Dear colleague,

Three busy times of one page are enough to recover the natural program spread, the pulse time and the verify time of a four-bit staircase. The times below are made for this exercise and rounded to the nearest 0.01 ms. I take rounding as their sole error, so each is within $\delta=$ 0.005 ms of its unrounded value.

| Run | Symbol | Busy time (ms) |
|---|---|---|
| Pulses replayed without verifies | $T_0$ | 0.64 |
| Windowed verifies | $T_W$ | 1.88 |
| Every level verified after every pulse | $T_F$ | 7.13 |

The level spacing is $S=$ 0.4 V and the step is $D=$ 0.15 V. All three runs use the same number of pulses.

## The model behind the times

There are $M=2^b-1=$ 15 programmed levels for $b=4$ bits, with verify voltages $V_j=V_1+(j-1)S$. I use these premises:

- Each pulse raises the threshold of every cell not yet inhibited by $D$. A cell is inhibited once its threshold is at or above its verify voltage.
- After the first pulse the fastest cell stands at $V_1$ and the slowest at $V_1-W$. Here $W>0$ is the natural spread, and every level has cells at both extremes.
- A pulse takes $t_p$, a verify of one level takes $t_v$, and the busy time contains nothing else.

After pulse $k$ the slowest cell, if not inhibited, stands at $V_1-W+(k-1)D$. It must reach $V_M$, so the number of pulses is

$$N_p=1+\left\lceil\frac{(M-1)S+W}{D}\right\rceil ,$$

where $\lceil x\rceil$ means $x$ rounded up to an integer.

The verify window of level $j$ opens at the pulse that brings the fastest cell to $V_j$ and closes at the pulse that brings the slowest there. Counting both end pulses gives

$$n_j=1+\left\lceil\frac{(j-1)S+W}{D}\right\rceil-\left\lceil\frac{(j-1)S}{D}\right\rceil ,\qquad N_v=\sum_{j=1}^{M}n_j .$$

The windowed program time is therefore $T_W=N_pt_p+N_vt_v$. If the rounding up is dropped, it becomes the smooth form

$$T_W\simeq\left[1+\frac{(2^b-2)S+W}{D}\right]t_p+(2^b-1)\left(1+\frac WD\right)t_v .$$

The other two runs take $T_0=N_pt_p$ and $T_F=N_pt_p+MN_pt_v$.

## A first estimate of the spread

Form the ratio

$$\rho=\frac{T_W-T_0}{T_F-T_W}=\frac{N_v}{MN_p-N_v}.$$

Both $t_p$ and $t_v$ have cancelled. With the smooth counts, the numerator is $M(1+W/D)$ and the denominator is $M(M-1)S/D$, so

$$W\simeq (M-1)S\rho-D .$$

Your times give $\rho=$ 0.2362 and $W\simeq$ 1.173 V.

For the error, note that $\rho$ rises with $T_W$ and falls with $T_0$ and $T_F$. Adding the magnitudes of the three partial derivatives gives, to first order in $\delta$,

$$\delta\rho=\frac{2\delta(1+\rho)}{T_F-T_W},\qquad \delta W=(M-1)S\,\delta\rho .$$

This amounts to 0.013 V. It carries the timing error through the smooth formula, but it does not yet include the rounding up of the counts.

## What the integers say

Here $S/D=8/3$. Define the integers

$$q=\left\lceil\frac{3W}{D}\right\rceil,\qquad a=\frac{3(M-1)S}{D},$$

so that $a=$ 112. Rounding up first to a multiple of $1/3$ and then to an integer gives the same result as rounding up to an integer at once. Hence

$$N_p=1+\left\lceil\frac{a+q}{3}\right\rceil .$$

For the verifies, the fractional part of $(j-1)S/D$ runs through $0$, $2/3$ and $1/3$, and each value occurs for five levels. Whole numbers cancel in $n_j$, so one level of each kind contributes together

$$3+\left\lceil\frac q3\right\rceil+\left\lceil\frac{q+1}3\right\rceil+\left\lceil\frac{q+2}3\right\rceil-2 .$$

Of three consecutive integers, one is a multiple of 3, and the other two need additions of 1 and 2 to reach the next multiple. The three rounded terms therefore add up to $(3q+3+3)/3=q+2$. The group contributes $q+3$, and

$$N_v=5(q+3).$$

Now write $3\lceil(a+q)/3\rceil=a+q+e$, where $e$ is 0, 1 or 2. Then $3N_p=a+q+3+e$. Since $M=3\times5$, the ratio becomes

$$\rho=\frac{q+3}{3N_p-(q+3)}=\frac{q+3}{a+e},\qquad\text{so}\qquad a\rho\le q+3\le(a+2)\rho .$$

The extreme ratios allowed by the rounded times are

$$\rho_\pm=\frac{T_W-T_0\pm2\delta}{T_F-T_W\mp2\delta}.$$

Thus $q+3$ lies between $a\rho_-=$ 26.19 and $(a+2)\rho_+=$ 27.19. One integer lies in that range, and it gives $q=$ 24. The counts follow:

- $N_p=$ 47 pulses
- $N_v=$ 135 verifies

By the definition of $q$, the spread obeys

$$\frac{(q-1)D}{3}<W\le\frac{qD}{3},$$

which means that $W$ is above 1.15 V and at most 1.20 V.

The smooth estimate lies inside this interval, and its timing error is smaller than the half-width $D/6$. That smaller error is no bound on $W$, however. Every $W$ in the interval gives the same $q$, hence the same $N_p$ and $N_v$ and the same three times. At this $S$ and $D$, better timing of these runs cannot narrow the interval.

The natural spread $W$ is varied in the plot, which shows the ratio $\rho$ from the integer counts and from the smooth ones at fixed $S=$ 0.4 V, $D=$ 0.15 V and $b=4$. Only one step of the staircase lies between the limits $\rho_-$ and $\rho_+$ set by your rounded times, and it spans the interval from 1.15 V to 1.20 V. The smooth line keeps rising across that step, which is why it appears to fix $W$ more closely than the counts allow.

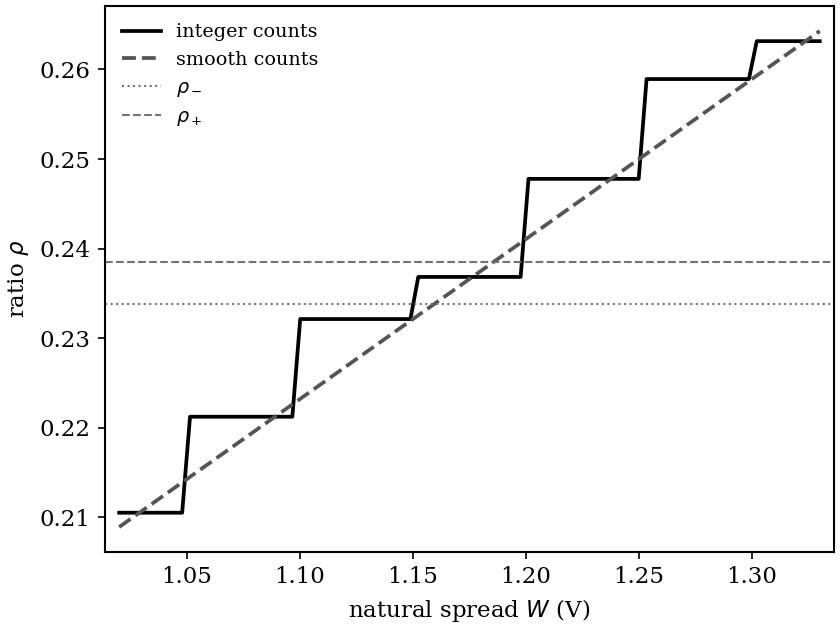

## The two durations

With the integers fixed, the durations are linear in the data:

$$t_p=\frac{T_0}{N_p},\qquad t_v=\frac{T_F-T_0}{MN_p}.$$

Their error bounds are $\delta/N_p$ and $2\delta/(MN_p)$, since the counts carry no error. The results are

- $t_p=$ 13.62 µs, within 0.11 µs
- $t_v=$ 9.206 µs, within 0.014 µs

The windowed time entered these two durations through $q$. With the counts found, they return $N_pt_p+N_vt_v=$ 1.883 ms. With $f=N_v/(MN_p)$, the difference from your reading is

$$T_W-(1-f)T_0-fT_F .$$

Rounding can make its magnitude as large as $\delta[1+(1-f)+f]=2\delta$. The actual difference is within that bound, so the three readings agree with one set of parameters.

## A run that would test the model

Please repeat the windowed run with a step $D'=$ 0.2 V. Suppose that $W$, $t_p$, $t_v$ and the position of the fastest cell after the first pulse stay as they are, and that each pulse now raises the threshold by $D'$. Then $S/D'=2$, and with $c=\lceil W/D'\rceil$ the counts are

$$N_p'=1+2(M-1)+c,\qquad N_v'=M(1+c).$$

Everywhere in the inferred interval $c=$ 6, so the uncertainty in $W$ drops out. The run should need 35 pulses and 105 verifies.

In terms of your data the predicted time is

$$T'=\left(\frac{N_p'}{N_p}-\frac{N_v'}{MN_p}\right)T_0+\frac{N_v'}{MN_p}\,T_F .$$

Both coefficients are positive because $N_v'<MN_p'$, and they add up to $N_p'/N_p$. The error bound is therefore $\delta N_p'/N_p$. The prediction is $T'=$ 1.443 ms, within 0.0037 ms. An unrounded time outside that range would contradict at least one of the premises.